# Excess-entropy scaling of diffusion in inverse-power fluids

## Premises and results

Consider $N$ identical classical particles of mass $m$ in a periodic cube of volume $V$, with number density $n=N/V$ and the pair potential

$$u(r)=\varepsilon\left(\frac{\sigma}{r}\right)^{p},\qquad \varepsilon>0,\quad p>3 .$$

The particles obey Newton's equations, and their initial states are drawn from the canonical ensemble at temperature $T$. The self-diffusion coefficient is $D=\lim_{t\to\infty}\langle|\Delta\mathbf r|^2\rangle/6t$, where $\Delta\mathbf r$ is the displacement of a particle in the centre-of-mass frame, followed across the cell boundaries. The excess entropy $S_{\rm ex}$ is the entropy minus that of the ideal gas at the same $n$ and $T$. We assume that the limits $t\to\infty$ and $N\to\infty$ exist and that the excess heat capacity per particle of the fluid stays positive as $N\to\infty$.

Define the coupling, the reduced diffusion coefficient and the entropy deficit per particle by

$$\lambda=\frac{\varepsilon\,(n\sigma^3)^{p/3}}{k_BT},\qquad D^*=D\,n^{1/3}\left(\frac{m}{k_BT}\right)^{1/2},\qquad s=-\frac{S_{\rm ex}}{Nk_B}. \tag{1}$$

**Scaling.** For a given $p$, both $D^*$ and $s$ are functions of $\lambda$ alone, and $s$ increases with $\lambda$. All fluid states therefore fall on one curve,

$$D^*=\mathcal F_p(s). \tag{2}$$

**Dilute limit.** Let the thermodynamics be taken to the order of the second virial coefficient, and the diffusion from the Boltzmann equation in the first Chapman–Enskog approximation. Then hard spheres of diameter $\sigma$ have $s=2\pi n\sigma^3/3$ and

$$D^*=A_{\rm HS}\,s^{-2/3},\qquad A_{\rm HS}=\frac{3}{8\sqrt\pi}\left(\frac{2\pi}{3}\right)^{2/3}, \tag{3}$$

with $A_{\rm HS}$ = 0.346. Inverse-power fluids obey the same law with a coefficient $A_p$ in place of $A_{\rm HS}$, and $A_{12}$ = 0.363.

**Freezing line.** The values of $\lambda$, $s$ and $D^*$ in the fluid are constant along the freezing line. For $p=12$, with $P$ the pressure,

$$n\propto T^{1/4},\qquad P\propto T^{5/4},\qquad D\propto T^{5/12}\propto P^{1/3}. \tag{4}$$

Problems 1 and 2 prove the scaling, Problems 3 to 5 the dilute limit, and Problems 6 and 7 the statements on freezing.

## Problem 1. The reduced dynamics

*Show that states with equal $n^{p/3}/T$ have the same dynamics in suitable units, and hence the same $D^*$.*

**Solution.** Measure lengths in $\ell=n^{-1/3}$ and times in $\tau=\ell\,(m/k_BT)^{1/2}$, and mark reduced quantities with a tilde. The cube has the reduced edge $N^{1/3}$ at every density. The potential energy $U$ satisfies

$$\frac{U}{k_BT}=\lambda\Phi,\qquad \Phi=\sum_{i<j}\tilde r_{ij}^{\,-p},$$

where the sum includes the periodic images and converges because $p>3$. Since $m\ell/\tau^2=k_BT/\ell$, Newton's equations become

$$\frac{d^2\tilde{\mathbf r}_i}{d\tilde t^{\,2}}=-\lambda\,\tilde\nabla_i\Phi .$$

The canonical weight of an initial state is proportional to $\exp\left(-\tfrac12\sum_i\tilde v_i^2-\lambda\Phi\right)$. At fixed $N$ and $p$, the cell, the equations of motion and the initial distribution thus contain no parameter other than $\lambda$. The same holds for every average over reduced trajectories. In particular,

$$D=\frac{\ell^2}{\tau}\lim_{\tilde t\to\infty}\frac{\langle|\Delta\tilde{\mathbf r}|^2\rangle}{6\tilde t},\qquad \frac{\ell^2}{\tau}=n^{-1/3}\left(\frac{k_BT}{m}\right)^{1/2}.$$

The limit in this expression is the $D^*$ of Eq. (1), so $D^*=D^*(\lambda)$.

## Problem 2. Entropy as the state variable

*Express $s$ and $Z=P/nk_BT$ through one function of $\lambda$, and prove Eq. (2).*

**Solution.** In reduced coordinates the excess Helmholtz energy per particle, in units of $k_BT$, is

$$\frac{F_{\rm ex}}{Nk_BT}=\psi(\lambda)=-\frac1N\ln\left[\frac{1}{N^N}\int e^{-\lambda\Phi}\,d^{3N}\tilde r\right].$$

From Eq. (1), $T\,\partial\lambda/\partial T=-\lambda$ and $n\,\partial\lambda/\partial n=(p/3)\lambda$. The relations $S_{\rm ex}=-\partial F_{\rm ex}/\partial T$ and $Z=1+n\,\partial\psi/\partial n$ then give

$$s=\psi-\lambda\psi',\qquad Z=1+\frac p3\,\lambda\psi' , \tag{5}$$

where a prime denotes $d/d\lambda$. Differentiation under the integral gives $\psi'=\langle\Phi\rangle/N$ and $\psi''=-(\langle\Phi^2\rangle-\langle\Phi\rangle^2)/N$. Hence

$$\lambda\frac{ds}{d\lambda}=-\lambda^2\psi''=\frac{\langle U^2\rangle-\langle U\rangle^2}{N(k_BT)^2}.$$

The right side is the excess heat capacity at constant volume per particle, in units of $k_B$. It is positive at finite $N$ because $U$ varies with the configuration, and it stays positive in the large fluid by premise. So $s(\lambda)$ has an inverse $\lambda(s)$. Inserting this inverse in the result of Problem 1 gives Eq. (2), with $\mathcal F_p(s)=D^*(\lambda(s))$.

## Problem 3. The entropy of the dilute gas

*Find $s$ to first order in the density, for inverse powers and for hard spheres.*

**Solution.** To this order the virial expansion gives $\psi=nB_2$, with

$$B_2=2\pi\int_0^\infty\left(1-e^{-u/k_BT}\right)r^2\,dr .$$

Introduce the distance $a=\sigma(\varepsilon/k_BT)^{1/p}$, at which $u=k_BT$. It satisfies $na^3=\lambda^{3/p}$. Integrate by parts, noting that the boundary term at infinity vanishes for $p>3$, and substitute $y=(a/r)^p$. With $\Gamma$ denoting Euler's gamma function,

$$B_2=\frac{2\pi}{3}a^3\int_0^\infty y^{-3/p}e^{-y}\,dy=\frac{2\pi}{3}a^3\,\Gamma\!\left(1-\frac3p\right). \tag{6}$$

Thus $\psi\propto\lambda^{3/p}$, and Eq. (5) gives

$$s=\left(1-\frac3p\right)nB_2=\frac{2\pi}{3}\,\Gamma\!\left(2-\frac3p\right)na^3 . \tag{7}$$

For hard spheres the bracket in the virial integral is 1 for $r<\sigma$ and 0 beyond. Then $B_2=2\pi\sigma^3/3$ is independent of $T$, and $s=\psi=2\pi n\sigma^3/3$. From here on, "dilute" means $nB_2\ll1$.

## Problem 4. Diffusion in the dilute gas

*A tagged particle undergoes uncorrelated binary collisions with a Maxwellian gas, as in the Boltzmann equation. Take its velocity distribution to be the Maxwellian multiplied by $1+m\,\mathbf v\cdot\mathbf v_d/k_BT$, with a small drift velocity $\mathbf v_d$; this is the first Chapman–Enskog approximation. Find $D$.*

**Solution.** Let $\mathbf g$ be the velocity of the tagged particle relative to its collision partner, so that $\mathbf v=\mathbf v_{\rm cm}+\mathbf g/2$. A collision with impact parameter $b$ leaves $\mathbf v_{\rm cm}$ unchanged and turns $\mathbf g$ through an angle $\chi$. Averaged over the azimuth, the change of $\mathbf v$ is $-(1-\cos\chi)\,\mathbf g/2$. Such collisions occur at the rate $ng\,2\pi b\,db$. Define the momentum-transfer cross section

$$Q=2\pi\int_0^\infty(1-\cos\chi)\,b\,db .$$

With $\langle\cdot\rangle_0$ the Maxwellian average over both particles, collisions change the drift at the rate

$$\frac{d\mathbf v_d}{dt}=-\frac n2\left\langle gQ\,\mathbf g\left(1+\frac{m\,\mathbf v\cdot\mathbf v_d}{k_BT}\right)\right\rangle_0 .$$

In this average $\mathbf v_{\rm cm}$ and $\mathbf g$ are independent and isotropic. The term that survives comes from the part $\mathbf g/2$ of $\mathbf v$, and the average over directions replaces $\mathbf g\,(\mathbf g\cdot\mathbf v_d)$ by $g^2\mathbf v_d/3$. Therefore

$$\frac{d\mathbf v_d}{dt}=-\nu\,\mathbf v_d,\qquad \nu=\frac{nm}{12k_BT}\langle g^3Q\rangle_0 .$$

The reduced mass is $m/2$, so the collision energy is $E=mg^2/4$. The variable $x=E/k_BT$ has the probability density $2\sqrt{x/\pi}\,e^{-x}$, which gives

$$\langle g^3Q\rangle_0=\frac{32}{\sqrt\pi}\left(\frac{k_BT}{m}\right)^{3/2}\bar Q,\qquad \bar Q=\frac12\int_0^\infty x^2e^{-x}\,Q(xk_BT)\,dx .$$

A weak steady force balances the friction $m\nu\mathbf v_d$, so the mobility is $1/m\nu$. The Einstein relation $D=k_BT/m\nu$ yields

$$D=\frac{3\sqrt\pi}{8\,n\bar Q}\left(\frac{k_BT}{m}\right)^{1/2},\qquad D^*=\frac{3\sqrt\pi}{8\,n^{2/3}\,\bar Q}. \tag{8}$$

## Problem 5. The dilute scaling law

*Eliminate the density between $D^*$ and $s$. Evaluate the coefficient for hard spheres and for $p=12$.*

**Solution.** For hard spheres $\cos(\chi/2)=b/\sigma$, so $1-\cos\chi=2(1-b^2/\sigma^2)$ for $b<\sigma$, and $Q=\bar Q=\pi\sigma^2$. Equation (8) becomes

$$D^*=\frac{3}{8\sqrt\pi}\,(n\sigma^3)^{-2/3}.$$

Substituting $n\sigma^3=3s/2\pi$ proves Eq. (3).

For an inverse power, measure the separation and the impact parameter in the head-on distance of closest approach, $r_E=\sigma(\varepsilon/E)^{1/p}$. With $\rho=r/r_E$ and $\beta=b/r_E$, the classical deflection integral reads

$$\chi=\pi-2\beta\int_{\rho_0}^\infty\frac{d\rho}{\rho^2\sqrt{1-\beta^2/\rho^2-\rho^{-p}}},$$

where $\rho_0$ is the zero of the radicand. The energy has dropped out. Hence

$$Q=\pi r_E^2\,q_p,\qquad q_p=\int_0^\infty(1-\cos\chi)\,d(\beta^2),$$

with a pure number $q_p$. Since $r_E=a\,x^{-1/p}$, the thermal average is

$$\bar Q=\frac{\pi}{2}\,a^2q_p\,\Gamma\!\left(3-\frac2p\right).$$

Equation (8) now makes $D^*$ proportional to $(na^3)^{-2/3}$. Eliminating $na^3$ with Eq. (7) gives

$$D^*=A_p\,s^{-2/3},\qquad A_p=A_{\rm HS}\,\frac{2\,[\Gamma(2-3/p)]^{2/3}}{q_p\,\Gamma(3-2/p)} . \tag{9}$$

For $p=12$, put $w=\rho_0^{-2}$ and $\sin\theta=\rho_0/\rho$. The turning-point condition gives $\beta^2=(1-w^6)/w$, so $w$ runs from 1 to 0 as $\beta$ runs from 0 to infinity. The radicand factorises as $\cos^2\theta\,(1+w^6G)$, with $G=\sum_{k=1}^{5}\sin^{2k}\theta$. The two integrals become

$$\chi(w)=2\int_0^{\pi/2}\left[1-\sqrt{\frac{1-w^6}{1+w^6G}}\,\right]d\theta,\qquad q_{12}=\int_0^1\left[1-\cos\chi(w)\right]\frac{1+5w^6}{w^2}\,dw .$$

Numerical integration gives $q_{12}$ = 1.046 and $A_{12}$ = 0.363, which exceeds $A_{\rm HS}$ by 4.8 percent. The dilute curves of the two systems thus share the exponent $-2/3$ and differ in their coefficients.

Eliminating the density leaves $D^*$ as a function of $s$ alone, plotted here on logarithmic axes from Eq. (9) for $p=12$ and from Eq. (3) for hard spheres. Dilute states of either system fall on a single straight line of slope $-2/3$, whatever their density and temperature. The two lines are parallel and close together, with the inverse-power fluid higher by the factor $A_{12}/A_{\rm HS}$ = 1.05 at every $s$.

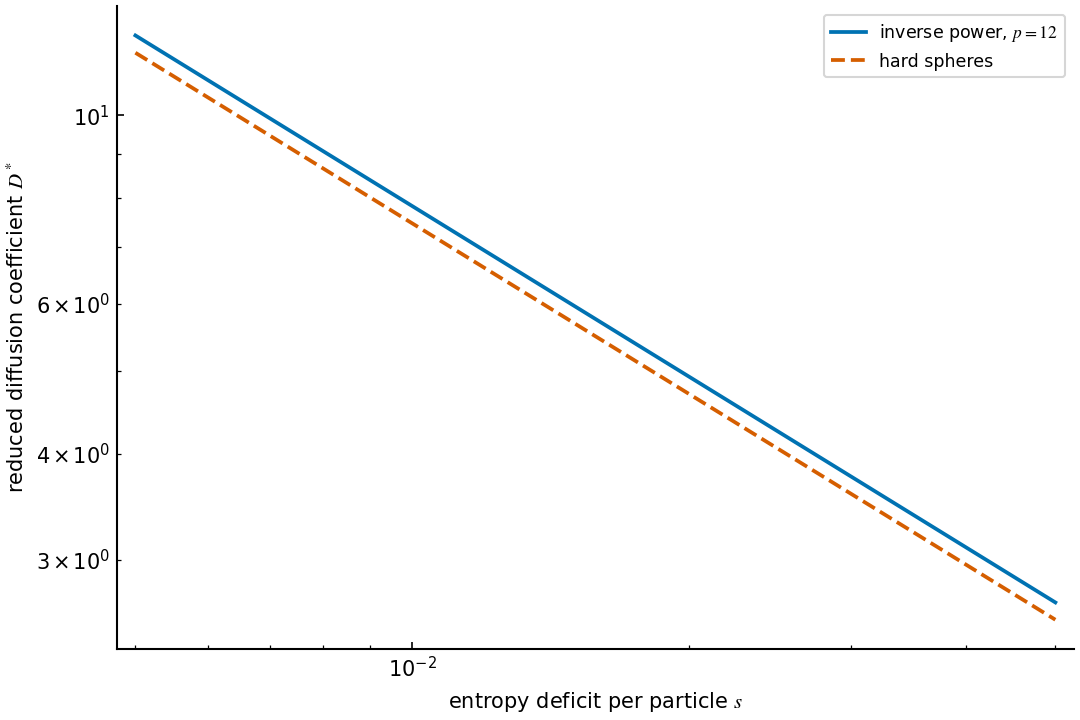

## Problem 6. Freezing at constant coupling

*Assume that in the limit $N\to\infty$ the fluid freezes at a single density at each temperature. Show that $\lambda$, $s$ and $D^*$ are constant along the freezing line.*

**Solution.** The rescaling in Problem 2 made no use of the structure of the phase. The fluid and the crystal therefore each have a branch of $\psi(\lambda)$ and of $Z(\lambda)$, both referred to the same ideal gas. With $\Lambda$ the thermal de Broglie wavelength, the chemical potential $\mu$ of either phase obeys

$$\frac{\mu}{k_BT}=\ln(n\Lambda^3)+\psi+Z-1 .$$

Label the coexisting fluid by $f$ and the crystal by $c$, and insert $n\sigma^3=(\lambda k_BT/\varepsilon)^{3/p}$ for each. At a common temperature, equality of the pressures and of the chemical potentials requires

$$\lambda_f^{3/p}Z_f=\lambda_c^{3/p}Z_c,\qquad \frac3p\ln\lambda_f+\psi_f+Z_f=\frac3p\ln\lambda_c+\psi_c+Z_c .$$

The temperature has cancelled from both conditions. A pair $(\lambda_f,\lambda_c)$ that describes coexistence at one temperature does so at every other. By Problems 1 and 2, the fluid on this line has fixed values $Z_f$, $s_f=s(\lambda_f)$ and $D_f^*=\mathcal F_p(s_f)$.

## Problem 7. The inverse-twelfth-power fluid along its freezing line

*Take a model with $p=12$ and the assumed parameters $\sigma$ = 0.3 nm, $\varepsilon/k_B$ = 200 K and $m$ = 30 amu. For the three constants of the freezing line, which the scaling argument leaves undetermined, assume the round values $\lambda_f$ = 1.8, $Z_f$ = 20 and $D_f^*$ = 0.03.*

*(a) Find the density, pressure and diffusion coefficient of the freezing fluid at 100, 400 and 1600 K.*

*(b) Decide whether the fluid becomes dilute at the low-density end of the line.*

*(c) Find $D$ in the gas at 400 K and 0.001 times the freezing density.*

**Solution.** (a) Set $\lambda=\lambda_f$ in Eq. (1), solve for $n$, and insert the result in $P=Z_fnk_BT$ and $D=D_f^*\,n^{-1/3}(k_BT/m)^{1/2}$:

$$n_f=\frac{\lambda_f^{1/4}}{\sigma^3}\left(\frac{k_BT}{\varepsilon}\right)^{1/4},\qquad P_f=Z_f\,\lambda_f^{1/4}\,\frac{\varepsilon}{\sigma^3}\left(\frac{k_BT}{\varepsilon}\right)^{5/4},$$

$$D_f=D_f^*\,\lambda_f^{-1/12}\,\sigma\left(\frac{\varepsilon}{m}\right)^{1/2}\left(\frac{k_BT}{\varepsilon}\right)^{5/12}.$$

This proves Eq. (4). The exponent $5/12$ is the $1/2$ of the thermal speed less the $1/12$ of the shrinking particle spacing. The model's values are:

| $T$ (K) | $n_f$ (nm⁻³) | $P_f$ (GPa) | $D_f$ (m²/s) |
|---|---|---|---|
| 100 | 36.1 | 0.996 | 1.51 × 10⁻⁹ |
| 400 | 51.0 | 5.63 | 2.69 × 10⁻⁹ |
| 1600 | 72.1 | 31.9 | 4.80 × 10⁻⁹ |

From the first row to the last, the density rises by a factor of 2, the pressure by 32 and the diffusion coefficient by 3.17, while $s$ and $D^*$ stay fixed. These ratios are independent of all the assumed parameters.

(b) The freezing density tends to zero as $T\to0$, but $a^3$ grows as $T^{-1/4}$ and compensates. By Eq. (6),

$$n_fB_2=\frac{2\pi}{3}\,\Gamma\!\left(\frac34\right)\lambda_f^{1/4},$$

which equals 2.97 at every temperature for the assumed $\lambda_f$. This exceeds 1, so no point of the line meets the premise $nB_2\ll1$ of Eq. (9).

(c) The gas has $nB_2$ = 0.00297 and is dilute. Equation (7) gives $s$ = 0.00223, Eq. (9) gives $D^*$ = 21.3, and Eq. (1) converts this to $D$ = 1.91 × 10⁻⁵ m²/s. A fixed fraction of the freezing density is again a line of constant $\lambda$, and hence of constant excess entropy. Along it $D$ also grows as $T^{5/12}$, so in this model the diffusion coefficient of the gas is 7090 times that of the freezing fluid at every temperature.